# Loss of a gently rough conductor: the area rule and its repair

## A wrong attempt

**The claim, which is wrong.** "Gentle ridges raise the conductor loss in proportion to the surface area, whatever their period." Steps A1 to A3 below lead to this claim, and one of them is faulty.

**At "gentle ridges".** A metal of conductivity $\sigma$ and permeability $\mu_0$ fills $z>f(x)$, and an insulator fills the rest. The ridges and the magnetic field both run along $y$, so the current crosses the ridges. The profile is periodic, a random one being the limit of a long period. Angle brackets average over $x$, and $\langle f\rangle=0$. The spectrum $W(k)$ is even in the angular wavenumber $k$, with

$$h^2=\langle f^2\rangle=\int W\,dk,\qquad \langle f'^2\rangle=\int k^2W\,dk .$$

Integrals without limits run over all $k$. "Gentle" means $\langle f'^2\rangle\ll1$ and $h\ll\delta$, where $\delta$ is the skin depth. We work to second order in $f$.

**At "conductor loss".** Fields vary as $e^{i\omega t}$ with peak amplitudes, Ohm's law is local, and displacement current is omitted in both media. In the insulator $\nabla\times\mathbf H=0$ then makes the field uniform, so it has one value $H_0$ on crests and valleys alike. In the metal $u=H_y/H_0$ vanishes at depth and obeys

$$\nabla^2u=\kappa^2u,\qquad u(x,f(x))=1,\qquad \kappa=\frac{1+i}{\delta},\qquad \delta=\sqrt{\frac{2}{\omega\mu_0\sigma}} . \tag{1}$$

Let $P$ be the time-averaged loss per unit projected area. A flat surface has $u=e^{-\kappa z}$ and loss $P_0=|H_0|^2/(2\sigma\delta)$.

**The three steps.**

- **A1.** Every surface element sees the field $H_0$.
- **A2.** The slope is small, so beneath each element $u=e^{-\kappa n}$, with $n$ the depth along the normal. Each element dissipates $P_0$ per unit of its own area.
- **A3.** Adding the elements gives

$$\frac{P}{P_0}=\left\langle\sqrt{1+f'^2}\right\rangle\simeq1+\frac12\int k^2W\,dk\qquad\text{(wrong)}. \tag{2}$$

## The symptom

**At (2): the skin depth is missing.** Shrink the ridges in height and period together, replacing $f(x)$ by $\eta f(x/\eta)$. The slopes do not change, so (2) predicts the same excess loss for every $\eta$. Yet as $\eta\to0$ the surface approaches a plane, while the current still spreads over the depth $\delta$. The attempt charges a fixed share of the loss to a layer of vanishing thickness. The bound (8) below shows that the second-order excess stays under a ceiling proportional to $\eta^2$.

## The faulty line

**At A2: a small slope is not a slow variation.** To first order $n=z-f$, so A2 asserts $u=e^{-\kappa z}(1+\kappa f)$. For $f=a\cos kx$ the ripple in this field is $r=\kappa a\cos(kx)\,e^{-\kappa z}$. Substitution into (1) leaves a remainder:

$$(\nabla^2-\kappa^2)\,r=-k^2r .$$

The dropped term $k^2r$ and the retained term $\kappa^2r$ have magnitudes in the ratio $k^2\delta^2/2$. The amplitude cancels, so lowering the ridges does not help. A2 needs $|k|\delta\ll1$, which means a period $\Lambda=2\pi/|k|$ much longer than $2\pi\delta$.

**What belongs in its place.** A ripple $e^{ikx-qz}$ solves the field equation and decays if

$$q=\sqrt{k^2+\kappa^2},\qquad \operatorname{Re}q>0 .$$

Because $\kappa^2$ is imaginary, $(\operatorname{Re}q)^2=k^2+(\operatorname{Im}q)^2$, and the decay length is shorter than $\Lambda/2\pi$. For $\Lambda<\delta$ the ripple occupies the top of the skin layer, and the deeper current flows straight beneath the ridges.

## The mended derivation

**First, make the loss linear in the field.** The dissipation per unit volume is $|H_0|^2|\nabla u|^2/2\sigma$. With $\partial_\nu$ the outward normal derivative, Green's identity and (1) give

$$\left\langle\int_f^\infty\left(|\nabla u|^2+\kappa^2|u|^2\right)dz\right\rangle=\left\langle\sqrt{1+f'^2}\;u^*\partial_\nu u\right\rangle=\kappa^2\left\langle\int_f^\infty u\,dz\right\rangle .$$

The last step uses $u^*=1$ on the surface and the divergence theorem. Taking the real part removes $\kappa^2|u|^2$:

$$\frac{P}{P_0}=\delta\,\operatorname{Re}\left[\kappa^2\left\langle\int_f^\infty u\,dz\right\rangle\right]. \tag{3}$$

**At the boundary condition.** Put $u=e^{-\kappa z}+u_1+u_2$, with the index giving the order in $f$. Expanding $u(x,f)=1$ about $z=0$ gives

$$u_1(x,0)=\kappa f,\qquad u_2(x,0)=-\tfrac12\kappa^2f^2-f\,\partial_zu_1(x,0).$$

Write $f=\sum_k f_ke^{ikx}$, so that sums weighted by $|f_k|^2$ become integrals weighted by $W$. Then

$$u_1=\kappa\sum_k f_k\,e^{ikx-qz},\qquad\langle u_1\rangle=0 .$$

**The second-order field has a mean.** The average of $u_2$ is independent of $x$ and therefore decays like the flat solution. Its boundary value fixes the amplitude:

$$\langle u_2\rangle=Ce^{-\kappa z},\qquad C=\kappa\int Wq\,dk-\tfrac12\kappa^2h^2 .$$

**The lower limit in (3) moves too.** Integration from $z=0$ gives $(1+C)/\kappa$. From this we subtract

$$\left\langle\int_0^f u\,dz\right\rangle=\left\langle f-\tfrac12\kappa f^2+f\,u_1(x,0)\right\rangle=\tfrac12\kappa h^2 ,$$

which leaves

$$\left\langle\int_f^\infty u\,dz\right\rangle=\frac1\kappa+\int W\,(q-\kappa)\,dk . \tag{4}$$

Inserting (4) into (3), with $\kappa^2=2i/\delta^2$, gives

$$\frac{P}{P_0}=1+\frac{2}{\delta^2}\int W\,(1-b)\,dk,\qquad b=\delta\operatorname{Im}q=\sqrt{\frac{\sqrt{k^4\delta^4+4}-k^2\delta^2}{2}} . \tag{5}$$

**At the root and the factor 4.** On the principal branch, $\operatorname{Re}\sqrt{2i/\delta^2-k^2}$ also equals $b/\delta$. Folding the even integrand onto $k>0$ doubles its coefficient:

$$\boxed{\frac{P}{P_0}=1+\frac{2h^2}{\delta^2}-\frac4\delta\int_0^\infty W(k)\,\operatorname{Re}\sqrt{\frac{2i}{\delta^2}-k^2}\;dk} \tag{6}$$

**What survives of the area rule.** The imaginary part of $q^2=k^2+2i/\delta^2$ gives $\delta\operatorname{Re}q=1/b$. The real part then gives $k^2\delta^2=b^{-2}-b^2$, so $b$ falls from 1 to 0 as $|k|\delta$ grows. For one spectral component, the excess in (2) divided by the excess in (5) is

$$\rho=\frac{k^2\delta^2/4}{1-b}=\frac{(1+b)(1+b^2)}{4b^2} . \tag{7}$$

For long periods $b\to1$ and $\rho\to1$, which recovers the area rule. For $b<1$ both factors in the last numerator exceed $2b$, so the area rule overestimates. For short periods $b\simeq1/(|k|\delta)$ and $\rho$ grows as $k^2\delta^2/4$.

**The symptom is gone.** Since $0<b\le1$, the second-order excess for any spectrum obeys

$$0\le\frac{P}{P_0}-1\le\frac{2h^2}{\delta^2} . \tag{8}$$

Shrinking the ridges by $\eta$ multiplies this ceiling by $\eta^2$. Short ridges approach the ceiling, so their height sets their loss.

## The size of the error

**At the numbers.** Take a model metal line at 5 GHz, treated as a half-space. We assume a conductivity of 3 × 10⁷ S/m and sinusoidal ridges of rms height 40 nm and period 1 µm. The results belong to this model.

The skin depth is 1.30 µm, longer than the period. The expansion parameters are $h/\delta$ = 0.0308 and $\langle f'^2\rangle$ = 0.0632. The spectrum consists of two lines of weight $h^2/2$ at $k=\pm2\pi/\Lambda$. The excess loss is therefore $k^2h^2/2$ by (2) and $2h^2(1-b)/\delta^2$ by (6). The table adds three longer assumed periods at the same height.

| Period (µm) | $k\delta$ | Excess by area rule (%) | Excess by (6) (%) | Ratio $\rho$ |
|---|---|---|---|---|
| 1 | 8.16 | 3.16 | 0.166 | 19.0 |
| 3 | 2.72 | 0.351 | 0.120 | 2.91 |
| 10 | 0.816 | 0.0316 | 0.0286 | 1.10 |
| 30 | 0.272 | 0.00351 | 0.00348 | 1.01 |

**At the first row.** The area rule overstates the roughness excess by a factor of 19.0 and the total loss by 2.99%. Its excess also breaks the ceiling (8), which is 0.189% here.

Below what period does the area rule fail? The plot shows the excess loss by (2) and by (6) against the period of the sinusoidal ridges, with $h$ = 40 nm and $\delta$ = 1.30 µm held fixed. The curves merge at long periods and part near $\Lambda=2\pi\delta$ = 8.16 µm: toward shorter periods the area rule keeps rising as $\Lambda^{-2}$, while (6) levels off beneath the ceiling (8).

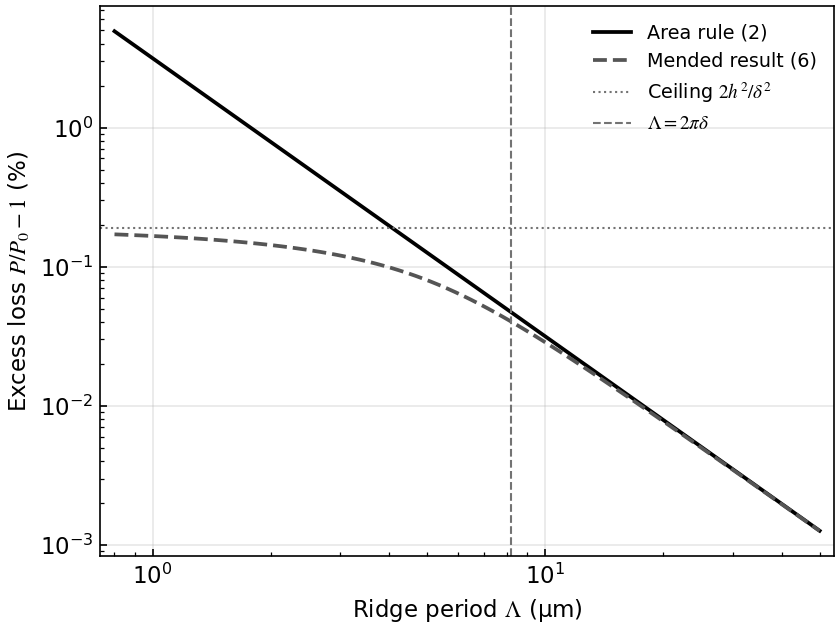

**A check without expanding in height.** Superpose the modes $\cos(mkx)\,e^{-q(mk)z}$ for $m=0,\dots,11$, and impose $u=1$ at the midpoints of 12 equal intervals of a half period. Averaging (3) over these points gives an excess of 0.158% for the first row. This differs from the second-order value of 0.166% by less than a tenth of that value, whereas the area rule gives 3.16%.